# Groove ripple under a round wafer

**Lecturer:** Here is the problem.

> A gallium arsenide wafer of diameter $D$ = 100 mm is pressed on a coarse-groove pad carried by a straight belt. The parallel grooves have pitch $L$ = 20 mm. The belt moves at $V$ = 0.8 m/s, at an angle $\theta$ = 30° to the groove normal. The carrier neither rotates nor oscillates.
>
> The model takes an assumed mean shear stress $\tau_0$ = 6 kPa and an assumed sinusoidal modulation of relative amplitude $A_1$ = 0.3, fixed to the pad. The stress on the wafer points along the belt velocity everywhere.
>
> (a) Find the frequency and the amplitude of the ripple in the total friction force.
>
> (b) Find a pitch between 18 mm and 20 mm at which this ripple vanishes. Does the friction moment about the wafer centre then stay steady too?

Amplitude means half the peak-to-peak swing. The whole wafer face touches the pad, and its edge does not disturb the stress pattern.

**Student:** Part (a) looks finished already. The diameter spans five whole pitches, so shouldn't crests and troughs cancel?

**Lecturer:** Test that on a square wafer of side $D = 2R$ with two edges parallel to the grooves. Let $s$ be the distance from its centre along the groove normal, and $k = 2\pi/L$. Every strip of width $ds$ has the same length $D$, so the modulation sums to

$$\int_{-R}^{R} D\cos(ks)\,ds = \frac{2D\sin(kR)}{k}.$$

With five pitches across, $kR = 5\pi$ and the sum is zero. On a disc, what is the length of the strip at $s$?

**Student:** The chord, $2\sqrt{R^2-s^2}$. So a crest near the centre has more area than a trough near the edge, and whole pitches no longer guarantee cancellation.

**Lecturer:** Right. Now add the motion. The pattern travels past the wafer with the normal velocity $V\cos\theta$, so

$$\tau(s,t) = \tau_0\left[1 + A_1\cos(ks-\omega t)\right],\qquad \omega = kV\cos\theta .$$

**Student:** Why the cosine? The belt moves at $V$, and the grooves are $L$ apart.

**Lecturer:** They are $L$ apart along their normal. Along the belt's travel, neighbouring grooves are $L/\cos\theta$ apart. The time between them is $L/(V\cos\theta)$, hence

$$f = \frac{\omega}{2\pi} = \frac{V\cos\theta}{L}.$$

In numbers, $f$ = (0.8 m/s × 0.866) / (0.0200 m) = 34.6 Hz.

**Student:** And the force? The stress also has a direction.

**Lecturer:** It has the same direction at every point, so the magnitudes add:

$$F(t) = \tau_0\pi R^2 + \tau_0A_1\int_{-R}^{R}2\sqrt{R^2-s^2}\,\cos(ks-\omega t)\,ds .$$

Expand the cosine as $\cos ks\cos\omega t + \sin ks\sin\omega t$. The second term is odd in $s$ and integrates to zero. With $s = Ru$ and $z = kR = 2\pi R/L$, what remains is $\tau_0A_1\,I\cos\omega t$, where

$$I = 2R^2\int_{-1}^{1}\sqrt{1-u^2}\,\cos(zu)\,du .$$

**Student:** I suppose you'll now say "Bessel function" and move on. I'd like to see it.

**Lecturer:** Expand $\cos(zu)$ in powers of $zu$. Each term needs the integral

$$\int_{-1}^{1}u^{2m}\sqrt{1-u^2}\,du = \frac{\pi\,(2m)!}{2^{2m+1}\,m!\,(m+1)!}.$$

The factor $(2m)!$ cancels the one in the cosine series, and

$$I = 2R^2\,\frac{\pi}{z}\sum_{m=0}^{\infty}\frac{(-1)^m}{m!\,(m+1)!}\left(\frac z2\right)^{2m+1} = \pi R^2\,\frac{2J_1(z)}{z},$$

because the sum is the power series of $J_1(z)$. Write $F_0 = \tau_0\pi R^2$ for the mean force. Then

$$F(t) = F_0\left[1 + A_1\frac{2J_1(z)}{z}\cos(2\pi ft)\right],\qquad \frac{\Delta F}{F_0} = A_1\left|\frac{2J_1(z)}{z}\right| .$$

The modulus is there because $J_1$ can be negative, which shifts the phase by half a cycle and leaves the amplitude positive.

**Student:** Where did $\theta$ go? Shouldn't turning the grooves change the averaging as well?

**Lecturer:** A disc has the same chords in every direction. Turning the grooves therefore leaves $z$ and the relative amplitude alone and changes the frequency. Put the numbers in.

**Student:** The radius is $R$ = 50.0 mm.

- Filter argument: $z$ = 2π × (50.0 mm) / (20 mm) = 15.71, without a unit.
- Bessel function: $J_1(z)$ = 0.139.
- Filter factor: $|2J_1(z)/z|$ = 0.0177.
- Relative ripple: 0.3 × 0.0177 = 0.00531.
- Mean force: $F_0$ = (6000 N/m²) × π × (0.0500 m)² = 47.1 N.
- Ripple amplitude: $\Delta F$ = 47.1 N × 0.00531 = 0.250 N.

So the force swings by 0.250 N either side of 47.1 N, at 34.6 Hz. The local stress swings by 30 % and the total force by 0.531 %.

**Lecturer:** That answers (a). For (b), the ripple vanishes where $J_1(z) = 0$ with $z > 0$.

**Student:** $J_1$ has many zeros. How do I know which one I want?

**Lecturer:** The allowed pitches set the range. A pitch of 20 mm gives $z$ = 15.71, and 18 mm gives $z$ = 17.45. By Sturm's comparison theorem, neighbouring positive zeros of $J_1$ lie more than $\pi$ apart. This range is narrower than $\pi$, so it holds at most one zero. Numerical root finding gives $z_0$ = 16.47, and

$$L_0 = \frac{2\pi R}{z_0}.$$

This is 2π × (50.0 mm) / 16.47 = 19.07 mm.

Does the disc lose its force ripple at the same pitch as the square? The plot shows the modulation averaged over each face, relative to $A_1$ and with its sign kept, for a disc of diameter 100 mm and a square of the same side with two edges parallel to the grooves. The square's curve crosses zero at 20 mm, where five whole pitches fit, while the disc's curve crosses at $L_0$.

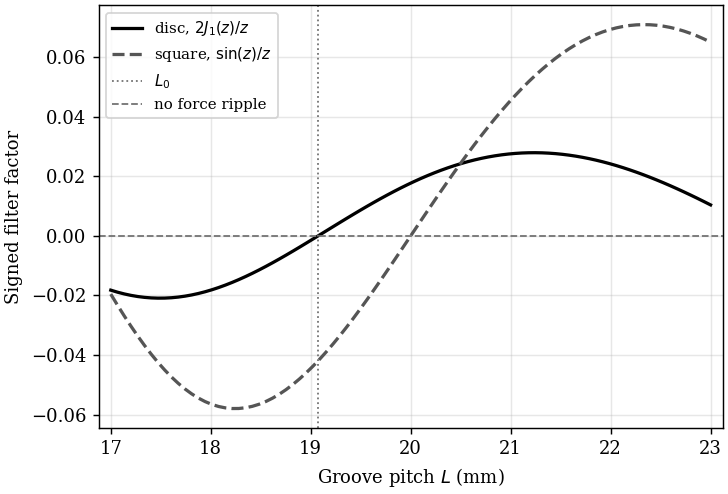

**Student:** Then the diameter spans 5.24 pitches. The quiet pitch for the disc is not a whole-number fit at all! But at least the friction load is now completely steady?

**Lecturer:** The total force is. Check the moment about the vertical axis through the wafer centre. Split the stress into a part along the groove normal, $\tau\cos\theta$, and a part along the grooves, $\tau\sin\theta$. Which lever arms do they have?

**Student:** The normal part has its arm along the groove. Each strip is symmetric about its midpoint, so that contribution cancels. The part along the grooves has arm $s$, and it needn't cancel.

**Lecturer:** The mean stress gives no moment, since $s$ is odd. From the modulation, the even part of the integrand leaves the amplitude

$$\Delta M = \tau_0A_1|\sin\theta|\left|\int_{-R}^{R}2s\sqrt{R^2-s^2}\,\sin(ks)\,ds\right| .$$

The integral is $-dI/dk$. Since $I = 2\pi R^2J_1(z)/z$, $dz/dk = R$ and $\frac{d}{dz}\left[J_1(z)/z\right] = -J_2(z)/z$,

$$\Delta M = 2\pi R^3\,\tau_0A_1|\sin\theta|\left|\frac{J_2(z)}{z}\right| .$$

At $z_0$, $|J_2(z_0)|$ = 0.196, so

$\Delta M$ = 2π × (0.0500 m)³ × (6000 N/m²) × 0.3 × 0.500 × 0.196 / 16.47 = 0.00843 N m.

**Student:** So at 19.07 mm the force ripple is zero, but the carrier still feels an oscillating twist. Could I remove that as well?

**Lecturer:** In this model, yes: run the belt along the groove normal. Then $\theta = 0$, the factor $\sin\theta$ vanishes, and at the pitch $L_0$ both the total force and the moment about the centre are steady. The stress at each point of the wafer still oscillates with relative amplitude $A_1$, now at the frequency $V/L_0$ = 41.9 Hz.